SPIN FLIP-FLOP COUPLING OF TWO DOUBLE DOTS THROUGH A FLOATING GATE: SOLUTION KEY

Problem

Two silicon double quantum dots each hold one electron. A floating gate couples their charges: moving electron 1 from one of its dots to the other shifts the detuning of double dot 2 by E_m. Both double dots are at zero detuning, and a transverse magnetic field gradient mixes spin and charge weakly. Derive by two methods the effective spin coupling to first order in E_m,

H_c = (E_m/4) r₁ r₂ s₁x s₂x,  r_i = 2t_i b_i/(4t_i² − E_z²),  (1)

and the swap matrix element of resonant spins,

J = E_m r₁ r₂/4.  (2)

Evaluate J for tunnel splittings 2t₁/h = 8 GHz and 2t₂/h = 15 GHz, and state what each derivation assumes.

1. Model and conventions (5 marks)

For double dot i = 1, 2 let τ_iz = +1 when the electron is in the left dot and −1 when it is in the right dot. Let σ_i be the Pauli matrices of the electron spin, with ↑ the state σ_z = +1. All matrices τ, σ and s below are Pauli matrices with eigenvalues ±1, not spin operators with eigenvalues ±1/2. A detuning ε_i enters as (ε_i/2) τ_iz. At ε_i = 0,

H_i = t_i τ_ix + (E_z/2) σ_iz + (b_i/2) σ_ix τ_iz.  (3)

The tunnel splitting is D_i = 2t_i. The last term gives a transverse Zeeman splitting +b_i in the left dot and −b_i in the right dot, so the two dots differ by 2b_i. The parameters obey 0 < E_z < t_i.

The electrostatic energy depends on the two positions τ₁z = ±1 and τ₂z = ±1. Any function of two such variables has the form

c₀ + c₁ τ₁z + c₂ τ₂z + g τ₁z τ₂z.

The constant c₀ drops out. The terms in c₁ and c₂ are detunings, and the gate voltages are set so that the total detunings vanish. The remaining term g τ₁z τ₂z acts on double dot 2 as a detuning 2g τ₁z. This changes by 4g when τ₁z goes from −1 to +1. Hence 4g = E_m, and the total Hamiltonian is

H = H₁ + H₂ + (E_m/4) τ₁z τ₂z.  (4)

The orbital states |±⟩ = (|L⟩ ± |R⟩)/√2 obey τ_x|±⟩ = ±|±⟩ and τ_z|±⟩ = |∓⟩. With t_i > 0 the lower orbital is |−⟩.

2. First derivation: diagonalise each double dot, then project (9 marks)

Step 1: blocks. The index i is dropped while one double dot is treated. The operator Π = τ_x σ_z commutes with τ_x and σ_z. It also commutes with σ_x τ_z, because exchanging the factors produces two minus signs. So Π commutes with H_i, and the four states split into two pairs.

Pair with Π = +1: |−↓⟩ and |+↑⟩, with energies ∓(D + E_z)/2 and off-diagonal element b/2.

Pair with Π = −1: |−↑⟩ and |+↓⟩, with energies ∓(D − E_z)/2 and off-diagonal element b/2.

Step 2: lower states. Define angles between −π/2 and π/2 by

tan α = b/(D + E_z),  tan β = b/(D − E_z).  (5)

The lower state of each pair is

|d⟩ = cos(α/2)|−↓⟩ − sin(α/2)|+↑⟩,  energy −½ √[(D + E_z)² + b²],
|u⟩ = cos(β/2)|−↑⟩ − sin(β/2)|+↓⟩,  energy −½ √[(D − E_z)² + b²].  (6)

For b → 0 these become the spin states of the lower orbital. They define the dressed spin: s_z|u⟩ = |u⟩, s_z|d⟩ = −|d⟩, and s_x exchanges |u⟩ and |d⟩. Its splitting is

E′ = ½ √[(D + E_z)² + b²] − ½ √[(D − E_z)² + b²].  (7)

Step 3: the charge operator in the dressed spin. Since τ_z anticommutes with Π, it connects only states of opposite Π. Therefore ⟨u|τ_z|u⟩ = ⟨d|τ_z|d⟩ = 0. For the other element,

τ_z|d⟩ = cos(α/2)|+↓⟩ − sin(α/2)|−↑⟩,

⟨u|τ_z|d⟩ = −sin(β/2) cos(α/2) − cos(β/2) sin(α/2) = −sin[(α + β)/2].

With P the projector on |u⟩ and |d⟩,

P τ_z P = −ρ s_x,  ρ = sin[(α + β)/2].  (8)

Step 4: project the coupling. For weak mixing and E_z < t_i, the four products of |u⟩ and |d⟩ lie below all other states of H₁ + H₂. To first order in E_m the effective coupling is the projection of (E_m/4) τ₁z τ₂z on these four states; matrix elements leading out of them enter at order E_m². The two minus signs from equation (8) cancel:

H_eff = (E′₁/2) s₁z + (E′₂/2) s₂z + (E_m/4) ρ₁ ρ₂ s₁x s₂x + constant.  (9)

Step 5: weak mixing. To first order in b the sine and the angles are equal to their arguments and tangents, so

ρ → ½ [b/(D + E_z) + b/(D − E_z)] = bD/(D² − E_z²) = 2tb/(4t² − E_z²) = r.  (10)

Inserting this in equation (9) gives the coupling (1).

Step 5 replaces ρ by the straight line r; the figure shows both against b/h for tunnel splittings 2t/h = 8 GHz and 15 GHz, with an assumed E_z/h = 3 GHz held fixed. At small b the two agree, while at larger b the full ρ bends below r, and it does so earlier for the smaller tunnel splitting.

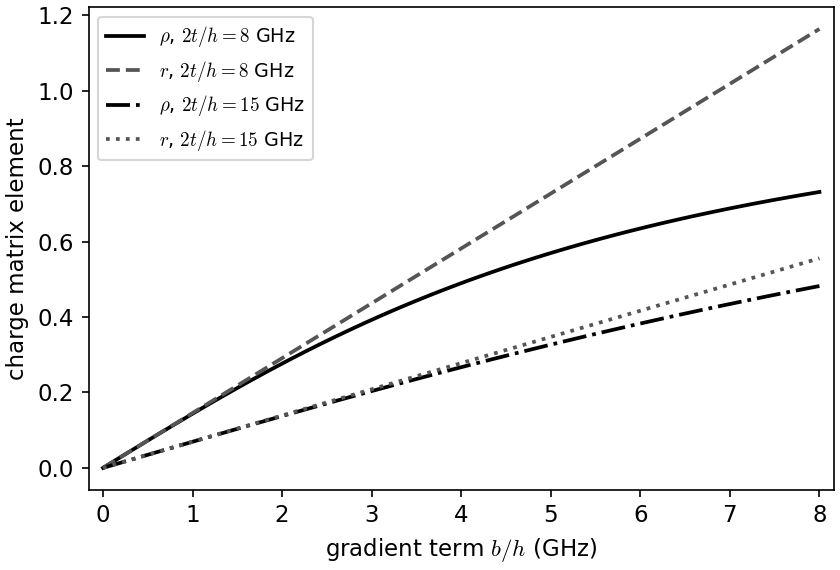

Step 6: swap. The operator s₁x s₂x connects |ud⟩ with |du⟩ and |uu⟩ with |dd⟩, each with matrix element 1. The two pairs do not mix. Resonance means E′₁ = E′₂, so that |ud⟩ and |du⟩ have equal diagonal energies. Their coupling is then J = E_m r₁ r₂/4, which is equation (2). Starting from |ud⟩, the probability of |du⟩ after time T is sin²(JT/ħ) for J > 0. The first complete swap takes

T_swap = πħ/(2J) = h/(4J).  (11)

3. Second derivation: sum of third-order paths between bare states (9 marks)

Step 1: division of H. Here neither the gradient nor the gate coupling is diagonalised. Take

H₀ = Σ_i [t_i τ_ix + (E_z/2) σ_iz],
V = Σ_i (b_i/2) σ_ix τ_iz + (E_m/4) τ₁z τ₂z.  (12)

The initial state is |−↑, −↓⟩ and the final state is |−↓, −↑⟩. Both have the same energy under H₀. Small offsets of the bare Zeeman splittings, of order b², cancel the difference of the second-order level shifts and establish resonance. They do not change the matrix element at order E_m b₁ b₂.

Step 2: lowest contributing order. Each use of V performs one of three events:

A: flip spin 1 and change orbital 1, element b₁/2.
B: flip spin 2 and change orbital 2, element b₂/2.
C: change both orbitals, element E_m/4.

A swap needs both spins flipped and both orbitals returned to |−⟩. The lowest order that does this is the third, with A, B and C once each. V has no matrix elements within the space where both orbitals are |−⟩, so the third-order effective element is

J = Σ V_fm V_mn V_ni / (e_m e_n),  (13)

where e_n and e_m are the energies of the first and second intermediate states above the initial state. The two minus signs of the energy denominators have cancelled. The numerator of every path is b₁ b₂ E_m/16.

Step 3: the six orders. Event A lowers the Zeeman energy by E_z and event B raises it by E_z.

Order A, B, C: e_n = D₁ − E_z, e_m = D₁ + D₂.
Order B, A, C: e_n = D₂ + E_z, e_m = D₁ + D₂.
Order C, A, B: e_n = D₁ + D₂, e_m = D₂ − E_z.
Order C, B, A: e_n = D₁ + D₂, e_m = D₁ + E_z.
Order A, C, B: e_n = D₁ − E_z, e_m = D₂ − E_z.
Order B, C, A: e_n = D₂ + E_z, e_m = D₁ + E_z.

Step 4: the sum. The first two paths add to

[1/(D₁ − E_z) + 1/(D₂ + E_z)]/(D₁ + D₂) = 1/[(D₁ − E_z)(D₂ + E_z)].

The third and fourth add to 1/[(D₂ − E_z)(D₁ + E_z)] in the same way. Together with the last two paths, these are the four terms of a product:

S = [1/(D₁ − E_z) + 1/(D₁ + E_z)] · [1/(D₂ − E_z) + 1/(D₂ + E_z)]
 = 4D₁D₂/[(D₁² − E_z²)(D₂² − E_z²)].  (14)

Hence

J = (b₁ b₂ E_m/16) S = (E_m/4) · [b₁D₁/(D₁² − E_z²)] · [b₂D₂/(D₂² − E_z²)] = E_m r₁ r₂/4.  (15)

This is equation (2).

Step 5: operator form. At order E_m b₁ b₂ each spin is flipped once. The effective coupling therefore has two real elements: J between |↑↓⟩ and |↓↑⟩, and some K between |↑↑⟩ and |↓↓⟩. The value of K depends on the basis chosen for the effective spins. To see this, rotate the basis with exp(G), where

G = κ (|↑↑⟩⟨↓↓| − |↓↓⟩⟨↑↑|)

and κ is real and of order E_m b₁ b₂. To this order the rotation adds the commutator of G with the Zeeman term:

[G, (E_z/2)(σ₁z + σ₂z)] = −2E_z κ (|↑↑⟩⟨↓↓| + |↓↓⟩⟨↑↑|).  (16)

So K becomes K − 2E_z κ, while J is unchanged. The choice κ = (K − J)/(2E_z) makes the two elements equal. A coupling with element J in both pairs is J s₁x s₂x, which is equation (1).

4. Evaluation for the unequal pair (3 marks)

The model takes these assumed values: E_z/h = 3 GHz, b₁/h = b₂/h = 0.8 GHz and E_m/h = 1 GHz. The results below belong to this model. Equation (1) gives

r₁ = 0.116,  r₂ = 0.0556,

and equations (2) and (11) give

J/h = 1.62 MHz,  T_swap = 155 ns.

At equal b and E_z, the derivative dr/dD = −b(D² + E_z²)/(D² − E_z²)² is negative for b > 0. The double dot with the smaller tunnel splitting therefore has the larger r.

The unequal tunnel splittings also affect the resonance. Expanding equation (7) to order b² gives

E′ = E_z − b² E_z/[2(D² − E_z²)].  (17)

Equal bare Zeeman splittings thus leave a mismatch Δ = E′₂ − E′₁. Equation (7) gives Δ/h = 12.8 MHz, which exceeds 2J/h. In the pair |ud⟩, |du⟩ the diagonal energies then differ by Δ and the coupling is J, so the largest transfer probability is

4J²/(4J² + Δ²) = 0.0596.

For a complete swap the bare splitting of spin 2 is lowered until E′₂ = E′₁. With spin 1 left at E_z, equation (7) places this at 2.9871 GHz times h. Diagonalising all sixteen levels of equation (4) with this setting gives two mixed levels whose half-separation is 1.60 MHz times h. This agrees with J from equation (2) within 5 percent.

5. What each route assumes (4 marks)

Both routes assume:
• one electron per double dot, with two orbital states and one spin, so that no further valley or orbital level takes part;
• zero total detuning in both double dots;
• a gate coupling that follows the charge positions without delay, as in equation (4);
• no relaxation or noise;
• 0 < E_z < t_i, and E_m small enough for terms beyond first order to be dropped.

The first route assumes in addition:
• that the four dressed spin states remain separated from the other states, so that the gate coupling can be projected on them;
• weak mixing, |b_i| ≪ D_i − E_z, for the step from ρ_i to r_i. Equations (5) to (8) hold without this condition.

The second route assumes in addition:
• weak mixing from the start, because b₁, b₂ and E_m are all treated as perturbations and only the order E_m b₁ b₂ is kept;
• bare Zeeman splittings that are equal up to offsets of order b², so that the initial and final states are degenerate under H₀;
• for the form s₁x s₂x, the choice of effective spin basis made in step 5. The swap element J does not depend on that choice.